# What a null result certifies when the counts fluctuate

## 1. The bound and its premises

Atomic layer deposition leaves Pt on a growth area and possibly on a non-growth area of SiO₂. Describe the amount on each by an equivalent thickness $h=N_s/\rho$, where $N_s$ is the number of Pt atoms per unit area and $\rho$ is a fixed reference number density. This definition covers islands as well as closed films. With $h_G>0$ on the growth area and $h_N\ge 0$ on the non-growth area, define the selectivity as

$$S=\frac{h_G-h_N}{h_G+h_N}. \tag{1}$$

The reference density cancels from this ratio.

In a Rutherford backscattering search, the non-growth area is irradiated with ions, and those that return in an energy window assigned to Pt are counted. Take the mean count to be

$$\mu=b+k\,h_N, \tag{2}$$

where $b$ is the mean background and $k$ is the number of counts per unit equivalent thickness. Fix an integer threshold $m>b$ before the measurement, and call a count $n\le m$ a *null result*. The equivalent thickness of the threshold is

$$L=\frac{m-b}{k}. \tag{3}$$

Three premises hold throughout. The quantities $b$, $k$ and $h_G$ are known without error. The irradiated spot represents the whole non-growth area. The record of the measurement is the single statement that $n$ did or did not exceed $m$.

> **Predict.** Suppose a null result means $h_N\le L$. Which value of $h_N$ in that interval gives the lowest selectivity, and how thick must the growth film be to certify a target $S^*$?

Differentiating Eq. (1) gives

$$\frac{\partial S}{\partial h_N}=-\frac{2h_G}{(h_G+h_N)^2}<0,$$

so the lowest selectivity belongs to $h_N=L$:

$$S\ge S_L=\frac{h_G-L}{h_G+L}. \tag{4}$$

The value $h_N=L$ is itself compatible with a null result, so the record supports no higher bound. For a target $0\le S^*<1$, the condition $S_L\ge S^*$ rearranges to $h_G(1-S^*)\ge L(1+S^*)$, or

$$h_G\ge L\,\frac{1+S^*}{1-S^*}. \tag{5}$$

## 2. Where the assumption enters

> **Predict.** The measurement says $n\le m$, while Eq. (4) uses $h_N\le L$. What has to be true of $n$ for the second statement to follow from the first?

By Eqs. (2) and (3), $h_N\le L$ is the same as $\mu\le m$. This is a statement about the *mean* count, whereas the null result is a statement about the count *obtained*. Passing from one to the other sets $n=\mu$. That is the assumption examined here: **the reading is free of counting noise**.

The assumption enters at this one step. Everything after it uses the monotonic fall of $S$ with $h_N$, which holds for any upper limit on $h_N$. Dropping the assumption therefore keeps the form of Eqs. (4) and (5) and changes the thickness that belongs in them.

## 3. An upper limit from a fluctuating count

Replace $n=\mu$ by the premise that $n$ follows a Poisson distribution with mean $\mu$. The probability of a null result is then

$$P(\mu)=\sum_{j=0}^{m}\frac{\mu^j e^{-\mu}}{j!}. \tag{6}$$

> **Predict.** Is there any finite amount of Pt that a null result now excludes with certainty?

There is none, because every term of Eq. (6) is positive for finite $\mu>0$. A limit must be attached to an accepted risk of missing the deposit.

To see how that risk depends on the amount, differentiate Eq. (6). The term $j$ contributes $\mu^{j-1}e^{-\mu}/(j-1)!-\mu^je^{-\mu}/j!$, with the first part absent for $j=0$. The sum telescopes:

$$\frac{dP}{d\mu}=-\frac{\mu^m e^{-\mu}}{m!},\qquad P(\mu)=\int_\mu^\infty\frac{t^m e^{-t}}{m!}\,dt. \tag{7}$$

The integral form uses $P\to0$ as $\mu\to\infty$. Since $P$ falls steadily from 1 to 0, each risk $\beta$ defines one mean count $\mu_\beta$, and with it one thickness $U$:

$$P(\mu_\beta)=\beta,\qquad U=\frac{\mu_\beta-b}{k}. \tag{8}$$

Take $0<\beta<1/2$. Any deposit with $h_N>U$ gives a null result with probability below $\beta$. The rule "after a null result, assert $h_N\le U$" thus produces a false assertion with probability at most $\beta$, whatever the true $h_N$. This is the meaning given here to *confidence* $1-\beta$. At that confidence, Eqs. (4) and (5) become

$$S\ge S_U=\frac{h_G-U}{h_G+U},\qquad h_G\ge U\,\frac{1+S^*}{1-S^*}. \tag{9}$$

## 4. The first correction

> **Predict.** A deposit has $h_N=L$, so its mean count equals the threshold. Roughly how often is it missed? By how many counts must the mean rise before a miss becomes as rare as $\beta$?

Expand Eq. (7) for large $m$ at fixed $\beta$. The integrand peaks at $t=m$, so put $t=m+u\sqrt m$. Relative to its peak value, the integrand has the logarithm

$$m\ln\!\left(1+\frac{u}{\sqrt m}\right)-u\sqrt m=-\frac{u^2}{2}+\frac{u^3}{3\sqrt m}+O(1/m).$$

Stirling's formula, $m!=\sqrt{2\pi m}\,m^me^{-m}[1+O(1/m)]$, supplies the normalisation:

$$\frac{t^me^{-t}}{m!}\,dt=\phi(u)\left[1+\frac{u^3}{3\sqrt m}+O(1/m)\right]du,\qquad \phi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}}.$$

Write $\mu=m+w\sqrt m$, and let $Q(w)=\int_w^\infty\phi(u)\,du$ be the upper tail of the standard normal distribution. Integration by parts gives $\int_w^\infty u^3\phi(u)\,du=(w^2+2)\phi(w)$, so

$$P=Q(w)+\frac{(w^2+2)\,\phi(w)}{3\sqrt m}+O(1/m). \tag{10}$$

The deposit with $h_N=L$ has $w=0$, and its probability of being missed is

$$P(m)=\frac12+\frac{2}{3\sqrt{2\pi m}}+O(1/m).$$

For large $m$, using $L$ as the upper limit amounts to accepting a risk of one half.

Now define $z>0$ by $Q(z)=\beta$ and set $w=z+\epsilon$. Since $Q(z+\epsilon)=Q(z)-\epsilon\,\phi(z)+O(\epsilon^2)$, Eq. (10) equals $\beta$ when $\epsilon=(z^2+2)/(3\sqrt m)+O(1/m)$. Hence

$$\mu_\beta=m+z\sqrt m+\frac{z^2+2}{3}+O(m^{-1/2}). \tag{11}$$

The first term reproduces the noise-free limit $U=L$. The second is the **first correction**: the mean must lie above the threshold by $z$ standard deviations of a count of size $m$. Keeping these two terms in Eq. (8) gives

$$U\simeq L(1+\delta),\qquad \delta=\frac{z\sqrt m}{m-b}. \tag{12}$$

The third term of Eq. (11) adds $(z^2+2)/[3(m-b)]$ to the ratio $U/L$.

> **Predict.** Does a large threshold count guarantee a small $\delta$? What does $\delta$ do to the required growth thickness?

It does not. The fluctuation in the numerator of $\delta$ comes from the whole count $m$, background included, while the denominator is the excess over the background. A small $\delta$ needs $m-b\gg z\sqrt m$, which is a separate condition from $m\gg1$.

The required thickness is proportional to the upper limit, so it takes on the whole relative correction:

$$h_G\ge L(1+\delta)\,\frac{1+S^*}{1-S^*}. \tag{13}$$

At fixed $h_G$, subtracting Eq. (4) from the bound in Eq. (9), with $U=L(1+\delta)$, gives the loss of certified selectivity:

$$S_U-S_L=-\frac{2h_GL\,\delta}{(h_G+L)\,[h_G+L(1+\delta)]}. \tag{14}$$

## 5. The size of the correction for Pt on SiO₂

Let $N_i$ = 6 × 10¹³ helium ions of energy $E_0$ = 2 MeV strike the sample at normal incidence, with the detector at a laboratory scattering angle $\theta$ = 170°. Use one mass per element: 4 amu for He, 195 amu for Pt, 28 amu for Si and 16 amu for O. Treat the collisions as single, elastic and nonrelativistic.

> **Predict.** Do ions scattered by the SiO₂ return with more or with less energy than ions scattered by Pt?

Let $x$ be the ratio of ion mass to target mass, and let $r=\sqrt{1-x^2\sin^2\theta}$. Conservation of energy and momentum gives the energy after the collision as

$$E_1=E_0\left(\frac{r+x\cos\theta}{1+x}\right)^2.$$

This is 1.84 MeV for Pt, 1.13 MeV for Si and 0.725 MeV for O. Energy lost inside the oxide lowers the last two values further, so a window around the Pt energy receives no singly scattered ions from the oxide. Represent all other counts in that window by an assumed mean background $b$ = 100.

For an unscreened Coulomb interaction between nuclear charges $Z_1=2$ and $Z_2$ = 78, Rutherford's cross section per unit solid angle in the laboratory frame is

$$\sigma=\left(\frac{Z_1Z_2e^2}{16\pi\varepsilon_0E_0}\right)^2\frac{4\,(r+\cos\theta)^2}{r\,\sin^4\theta},$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. For Pt it equals 8.00 × 10⁻²⁴ cm²/sr.

Assume that every ion meets the Pt at energy $E_0$ and that every ion scattered by Pt into the detector is counted in the window. With an assumed solid angle $\Omega$ = 0.002 sr and an assumed round reference density $\rho$ = 6 × 10²² cm⁻³, the sensitivity is

$$k=N_i\,\Omega\,\sigma\rho,$$

or 5760 counts per nm. The numbers that follow belong to this model measurement.

Set the threshold $a$ = 3 standard deviations above the background, so that $m=b+a\sqrt b$ = 130. Equation (3) gives $L$ = 0.00521 nm, which corresponds to 3.13 × 10¹³ Pt atoms per cm². Choose the risk $\beta$ = 0.05, for which $z$ = 1.645.

> **Predict.** The growth area carries $h_G$ = 1.2 nm, and the target is $S^*$ = 0.99. Estimate $\delta$ from Eq. (12). Does a null result certify the target?

The threshold lies 30 counts above the background, and the first correction adds $z\sqrt m$ = 18.8 counts. Thus $\delta$ = 0.625: the upper limit and the required growth thickness both rise by 62.5 %. The table compares this with the noise-free result and with the numerical solution of Eq. (8).

| Treatment | Upper limit on $h_N$ (nm) | Lower bound on $S$ | Required $h_G$ (nm) |
|---|---|---|---|
| Noise-free reading | 0.00521 | 0.9914 | 1.037 |
| First correction, Eq. (12) | 0.00847 | 0.9860 | 1.685 |
| Three terms of Eq. (11) | 0.00874 | 0.9855 | 1.739 |
| Poisson solution, Eq. (8) | 0.00875 | 0.9855 | 1.741 |

The first correction accounts for 92 % of the difference between the Poisson limit and $L$. By Eq. (14) it lowers the certified selectivity by 0.0054, which changes the verdict: the noise-free bound lies above the target, and all three corrected bounds lie below it.

> **Predict.** If the noise-free verdict were accepted, how often would a sample that just fails the target be passed?

By Eq. (1), the target is missed when $h_N$ exceeds

$$h^*=h_G\,\frac{1-S^*}{1+S^*},$$

which here is 0.00603 nm. A deposit at this boundary has a mean count of 134.7. Equation (6) gives it a probability of 36 % of producing a null result, against the accepted risk of 5 %.

The probability of a null result falls only gradually through $h_N=L$, where a noise-free reading would make it drop from 1 to 0. The figure shows this step, Eq. (6) and the leading term $Q(w)$ of Eq. (10) against $h_N$, for $b$ = 100, $m$ = 130 and $k$ = 5760 counts per nm. The Poisson curve reaches $\beta$ only at $U$ = 0.00875 nm, so deposits between $h^*$ and $U$ fail the target yet give a null result more often than the accepted risk allows.

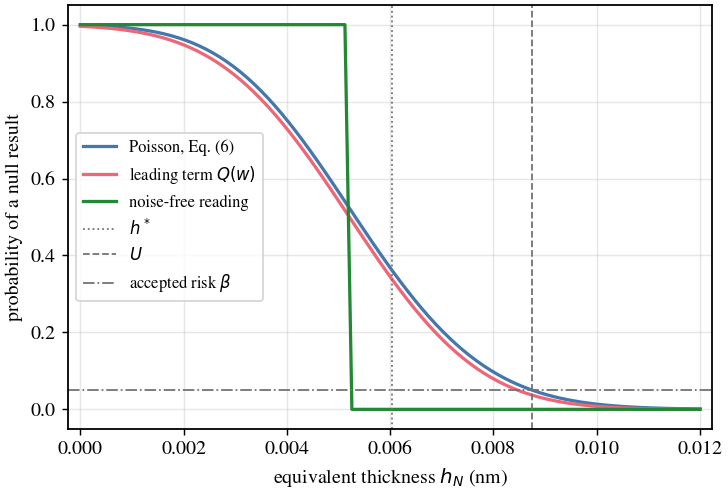

## 6. Does a larger ion dose remove the correction?

Multiply the number of ions by $f$, and take the background to be proportional to that number. With $b$ and $k$ keeping their values from Section 5, the new background is $fb$ and the new sensitivity is $fk$.

> **Predict.** Does $\delta$ vanish as $f\to\infty$? Treat two cases: $L$ is held fixed, or the threshold is kept $a$ standard deviations above the background.

If $L$ is held fixed, the threshold becomes $fm$. Equation (12) then shows that $\delta$ falls as $1/\sqrt f$, and the noise-free result is recovered in the limit.

If the threshold follows the background, it becomes $fb+a\sqrt{fb}$. Equations (3) and (12) give

$$L_f=\frac{a\sqrt b}{k\sqrt f},\qquad \delta_f=\frac za\sqrt{1+\frac{a}{\sqrt{fb}}}. \tag{15}$$

The threshold thickness and its correction now shrink at the same leading rate. Their ratio $\delta_f$ tends to $z/a$ = 0.548, while the contribution of the third term of Eq. (11) to $U/L$ tends to zero. For this second case, Eqs. (13) and (15) give the following values.

| Dose factor $f$ | Threshold count | $L_f$ (nm) | $\delta_f$ | Required $h_G$ (nm) |
|---|---|---|---|---|
| 1 | 130 | 0.00521 | 0.625 | 1.68 |
| 4 | 460 | 0.00260 | 0.588 | 0.823 |
| 16 | 1720 | 0.00130 | 0.568 | 0.406 |
| 100 | 10300 | 5.21 × 10⁻⁴ | 0.556 | 0.161 |

At 4 times the dose, the requirement of Eq. (13) is below the available 1.2 nm, so a null result at that dose certifies the target. With the threshold tied to the background in this way, the required growth thickness still exceeds the noise-free value of Eq. (5) by the factor $1+\delta_f$, which tends to $1+z/a$ = 1.55 as the dose grows.